Creation and decay of independent particles: solution by generating function

1. Premises and notation

I count the particles in a fixed region and call the count n(t) = 0, 1, 2, … . I want the probability P(n,t) of finding n particles at time t ≥ 0, and from it the mean, the variance, the long-time law and the correlation between counts at two times. I use four premises.

(i) The count is a Markov jump process: given its present value, its future is independent of its past.

(ii) Particles are created one at a time, at the events of a Poisson process of constant rate a > 0. A short interval Δt contains a creation with probability aΔt + o(Δt), whatever the count.

(iii) Each particle present decays in Δt with probability kΔt + o(Δt), with constant k > 0, independently of its age, of the other particles and of the creation events. By decay I mean removal from the region.

(iv) At t = 0 the count is a given integer n₀ ≥ 0.

Angle brackets denote averages over the process. I abbreviate

λ = a/k,   q = e^(−kt),   μ = λ(1 − q).

All three are dimensionless. As t runs from 0 to ∞, q falls from 1 to 0 and μ rises from 0 to λ.

2. The master equation

With n particles present, premise (iii) gives probability nkΔt + o(Δt) that one of them decays in Δt. Two or more events in that interval have probability o(Δt). To first order in Δt, a count n at time t + Δt therefore arises from n − 1 by a creation, from n + 1 by a decay, or from n with no event. By premise (i) I multiply each transition probability by the probability of its starting state and add:

P(n,t+Δt) = aΔt P(n−1,t) + k(n+1)Δt P(n+1,t) + [1 − (a + kn)Δt] P(n,t) + o(Δt).

Subtracting P(n,t), dividing by Δt and letting Δt → 0, I obtain

dP(n,t)/dt = a P(n−1,t) + k(n+1) P(n+1,t) − (a + kn) P(n,t).   (1)

With the convention P(−1,t) = 0, this equation also covers n = 0.

3. The equation for the generating function

I define

G(s,t) = ⟨sⁿ⟩ = Σ sⁿ P(n,t),

with the sum over n from 0 to ∞. Two properties of such functions will be needed. For independent counts X and Y, the average of s^(X+Y) factorises, so the generating function of a sum is the product of the generating functions. For a Poisson law of mean x, the exponential series gives

Σ sⁿ e^(−x) xⁿ/n! = exp[x(s − 1)].   (2)

Before differentiating the series for G, I check its convergence. Let N be the number of creations up to time t, which is Poisson with mean at by premise (ii). Each particle decays at most once, so there are at most n₀ + 2N jumps up to time t. This number is finite with probability one, and hence G(1,t) = 1. Also n(t) ≤ n₀ + N, so for any r > 1 equation (2) gives

Σ rⁿ P(n,t) ≤ r^(n₀) exp[at(r − 1)].

On a finite time interval P(n,t) is thus bounded by a constant times r^(−n), and by (1) its time derivative is bounded by a constant times (n + 1) r^(−n). Since r is arbitrary, the series for G and for its derivatives in s and t converge uniformly on bounded sets of s and t. I may differentiate term by term.

I multiply (1) by sⁿ and sum over n. Shifting the index in the first two sums, I find

Σ sⁿ P(n−1,t) = sG,
Σ sⁿ (n+1) P(n+1,t) = ∂G/∂s,
Σ sⁿ n P(n,t) = s ∂G/∂s.

The right side becomes asG + k ∂G/∂s − aG − ks ∂G/∂s. Collecting terms,

∂G/∂t = (s − 1)(aG − k ∂G/∂s),   (3)

and premise (iv) supplies the initial condition G(s,0) = s^(n₀).

4. Solution along characteristics

I move the derivative in s to the left:

∂G/∂t + k(s − 1) ∂G/∂s = a(s − 1)G.

The left side is the total derivative of G along a curve s(τ) that obeys ds/dτ = k(s − 1), where τ is a running time between 0 and t. These curves are

s(τ) = 1 + u e^(kτ),

labelled by a constant u. Along one of them the function g(τ) = G(s(τ),τ) satisfies the ordinary linear equation

dg/dτ = a u e^(kτ) g,   g(0) = (1 + u)^(n₀).

The integral of a u e^(kτ) from 0 to t is λu(e^(kt) − 1), so

g(t) = (1 + u)^(n₀) exp[λu(e^(kt) − 1)].

To evaluate G at a chosen point (s,t), I select the curve that passes through it. The condition s(t) = s fixes u = (s − 1)e^(−kt). The exponent then becomes λ(s − 1)(1 − e^(−kt)), and

G(s,t) = [1 + (s − 1)e^(−kt)]^(n₀) exp[(a/k)(s − 1)(1 − e^(−kt))].   (4)

At t = 0 this reduces to s^(n₀), and at s = 1 it equals 1. One characteristic passes through each point (s,t), and the linear equation along it has a unique solution for a given starting value. Equation (4) is therefore the unique differentiable solution of (3) with this initial condition. It holds for all t ≥ 0 under premises (i) to (iv).

5. The probabilities

In my abbreviations (4) reads

G = (1 − q + qs)^(n₀) exp[μ(s − 1)].

By the binomial theorem, the first factor generates a binomial count X with n₀ trials and success probability q. By (2), the second generates a Poisson count Y of mean μ. The product says that n has the law of X + Y with X and Y independent. Multiplying the two power series and collecting the coefficient of sⁿ gives the convolution

P(n,t) = Σⱼ [n₀!/(j!(n₀ − j)!)] q^j (1 − q)^(n₀−j) e^(−μ) μ^(n−j)/(n − j)!,   (5)

where j runs from 0 to the smaller of n and n₀.

I can identify both parts directly from the premises. By (iii), the survival probability of one particle obeys dw/dt = −kw with w(0) = 1, so w = q. The n₀ initial particles survive independently, and the number still present is the binomial count X.

For the particles created later, I condition on the number N of creations. The event times of a Poisson process, given their number, are independent and uniform on the interval. Each newcomer is therefore present at time t with probability

w₁ = (1/t) ∫₀ᵗ e^(−k(t−τ)) dτ = (1 − q)/(kt).

Their generating function at fixed N is [1 + (s − 1)w₁]^N. Averaging over N with (2) gives exp[at w₁(s − 1)] = exp[μ(s − 1)]. Thus Y counts the surviving newcomers, and I have recovered (4) by a second route.

6. Mean and variance

From the definition of G, the first derivative of ln G at s = 1 is ⟨n⟩. The second is ⟨n(n − 1)⟩ − ⟨n⟩² = σ² − ⟨n⟩, where σ² is the variance. Equation (4) gives

ln G = n₀ ln[1 + (s − 1)q] + μ(s − 1),

whose first and second derivatives at s = 1 are n₀q + μ and −n₀q². Hence

⟨n⟩ = n₀q + μ = λ + (n₀ − λ)e^(−kt),   (6)

σ² = ⟨n⟩ − n₀q² = (1 − q)(n₀q + λ).   (7)

The mean relaxes at the rate k, whatever the value of a. For n₀ = 0 the law is Poisson at every time. For n₀ > 0 the variance lies below the mean at every finite time.

Expanded in q, the variance is λ + (n₀ − λ)q − n₀q². For n₀ > λ this parabola has its maximum inside the interval 0 < q < 1, at q = (n₀ − λ)/(2n₀). The time of the maximum and its height are

t_max = (1/k) ln[2n₀/(n₀ − λ)],   σ²_max = (n₀ + λ)²/(4n₀).   (8)

The height exceeds λ by (n₀ − λ)²/(4n₀).

7. The stationary law

As t → ∞, q tends to 0 and (4) tends to exp[λ(s − 1)]. By (2) this generates the Poisson law

P_eq(n) = e^(−λ) λⁿ/n!,   (9)

with mean and variance both equal to a/k, independent of n₀. Substitution shows that

a P_eq(n) = k(n+1) P_eq(n+1).

The probability flow from n to n + 1 equals the flow back, which is detailed balance. The terms on the right of (1) then cancel in pairs, so (9) is stationary.

I can also bound the distance from this limit. Let Z be a Poisson count of mean λq, independent of X and Y. By (2), Y + Z is Poisson with mean μ + λq = λ and so has the law (9), while X + Y has the law (5). The two sums coincide whenever X = Z = 0. A non-negative integer count is nonzero with a probability no greater than its mean, so the sums differ with probability at most n₀q + λq. For any set B of counts it follows that

|Prob(n(t) ∈ B) − P_eq(B)| ≤ (n₀ + λ)e^(−kt).   (10)

8. The autocovariance

I take two times t₁ and t₁ + t with t ≥ 0, and call the counts n₁ and n₂. The process is Markovian with constant rates, so it restarts at t₁ with n₁ in the role of n₀. By (6), the mean of n₂ at fixed n₁ is n₁q + μ. Averaging over n₁,

⟨n₂⟩ = q⟨n₁⟩ + μ,   ⟨n₁n₂⟩ = q⟨n₁²⟩ + μ⟨n₁⟩.

The terms in μ cancel in the covariance:

⟨n₁n₂⟩ − ⟨n₁⟩⟨n₂⟩ = σ²(t₁) e^(−kt).

In the stationary state, reached as t₁ → ∞, the variance is a/k. The covariance then depends on the time difference alone, and it is symmetric in the two counts. For a lag t of either sign,

C(t) = (a/k) e^(−k|t|).   (11)

9. Illustration: N₂ physisorbed on graphite at low coverage

I model a square graphite face of side 100 nm and area A, with no exchange of molecules across its edge. It is exposed to an ideal gas of N₂ molecules of mass m = 28 amu, at temperature T = 90 K and pressure p = 0.02 Pa. Creation is adsorption and decay is desorption. I take low coverage to mean that the adsorbed molecules neither interact nor block arrivals, and I adopt premises (i) to (iv).

The flux onto the face is the gas density p/(k_BT), with k_B the Boltzmann constant, times the Maxwell average of the incoming normal velocity v:

Φ = [p/(k_BT)] ∫₀^∞ v √[m/(2πk_BT)] exp[−mv²/(2k_BT)] dv = p/√(2πmk_BT).

For the rates I set

a = ηΦA,   k = ν exp[−E/(k_BT)].

The sticking probability η = 1, the attempt frequency ν = 10¹² s⁻¹ and the desorption energy E = 0.1 eV are assumed parameters, so the results below belong to this model. They give

Φ = 1.05 × 10²¹ m⁻² s⁻¹,
a = 1.05 × 10⁷ s⁻¹,
k = 2.51 × 10⁶ s⁻¹.

The mean residence time is 1/k = 398 ns, and the stationary mean count is λ = 4.18. I start the face with n₀ = 20 molecules.

To express these counts as coverages, I model the face as a hexagonal net with lattice constant b = 2.461 Å (compiled value for graphite at 300 K, listed by Wikipedia), assumed unchanged at T. A cell has area (√3/2)b². With an assumed one adsorption site per 3 cells, the face has M = 6.36 × 10⁴ sites. The initial coverage is n₀/M = 3.15 × 10⁻⁴, and the stationary coverage is λ/M = 6.57 × 10⁻⁵.

These coverages measure what the premise of no blocking leaves out. If arrivals on occupied sites were rejected, the creation rate would be a(1 − n/M). Detailed balance would then make the ratio of the stationary probabilities of n + 1 and n equal to (λ/M)(M − n)/(n + 1). That is the ratio for a binomial law with M trials and mean λ/(1 + λ/M). Blocking would thus lower the stationary mean by the fraction λ/(M + λ) = 6.57 × 10⁻⁵.

Returning to constant a, I evaluate (6), (7) and (5), the last for a count of four molecules. The final row is the stationary law (9).

kt | t (ns) | ⟨n⟩ | σ² | P(4,t)
1/2 | 199 | 13.8 | 6.42 | 5.33 × 10⁻⁵
1 | 398 | 10.0 | 7.29 | 0.0104
2 | 796 | 6.32 | 5.95 | 0.119
4 | 1590 | 4.47 | 4.46 | 0.191
∞ | ∞ | 4.18 | 4.18 | 0.195

After one residence time the mean count consists of 7.36 survivors from the initial molecules and 2.64 newcomers. Since n₀ > λ, the variance passes through a maximum, which (8) places at t_max = 369 ns with σ²_max = 7.31. By (10), the probability of any set of counts is within 0.01 of its stationary value from t = 3100 ns onward.

The mean count ⟨n⟩ and the variance σ², from (6) and (7), are plotted against time for n₀ = 20, λ = 4.18 and 1/k = 398 ns. The mean falls steadily, while the variance starts at zero, overshoots λ and peaks at t_max, always staying below the mean. Their difference n₀q² decays at the rate 2k, so the two curves merge before they settle at the common value λ of the stationary Poisson law.

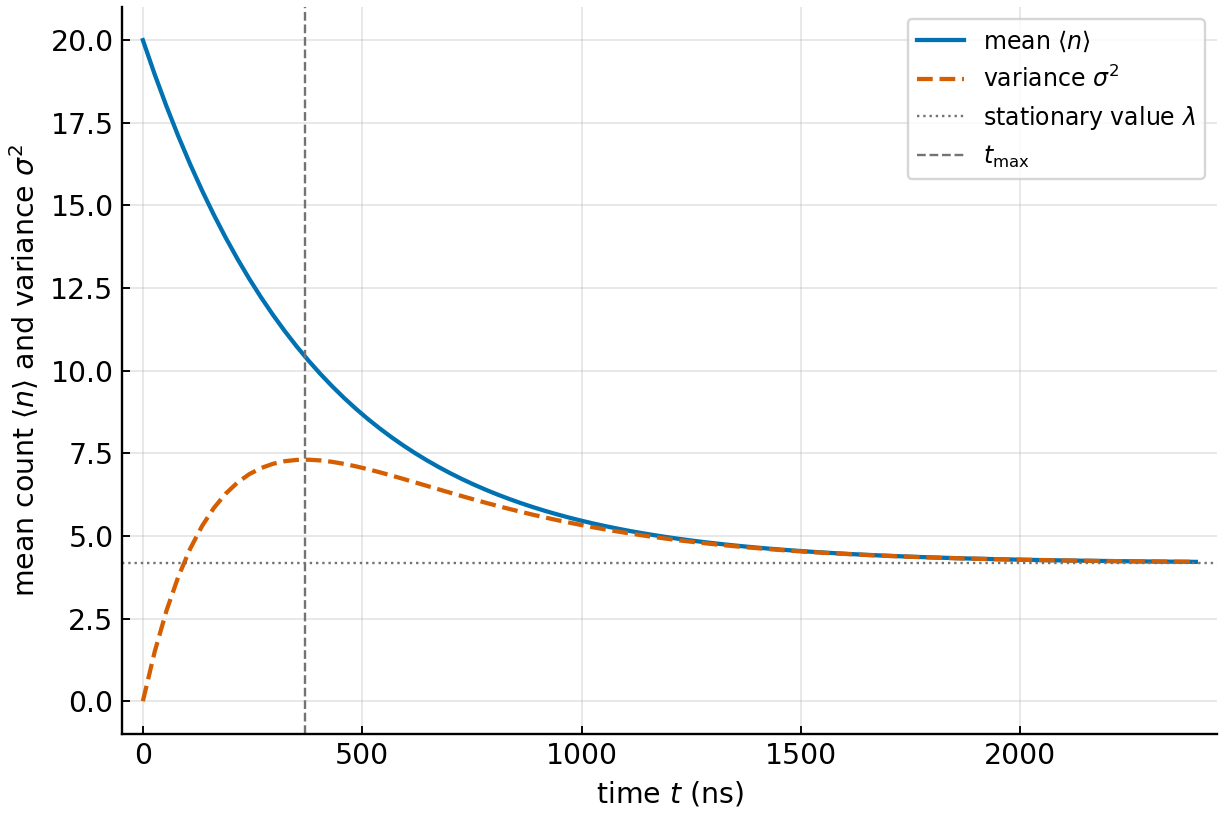

In the stationary state the count fluctuates about 4.18 with standard deviation √λ = 2.04, and the face is empty with probability e^(−λ) = 0.0153. By (11), its autocovariance falls from 4.18 at zero lag to 1.54 at a lag of 398 ns.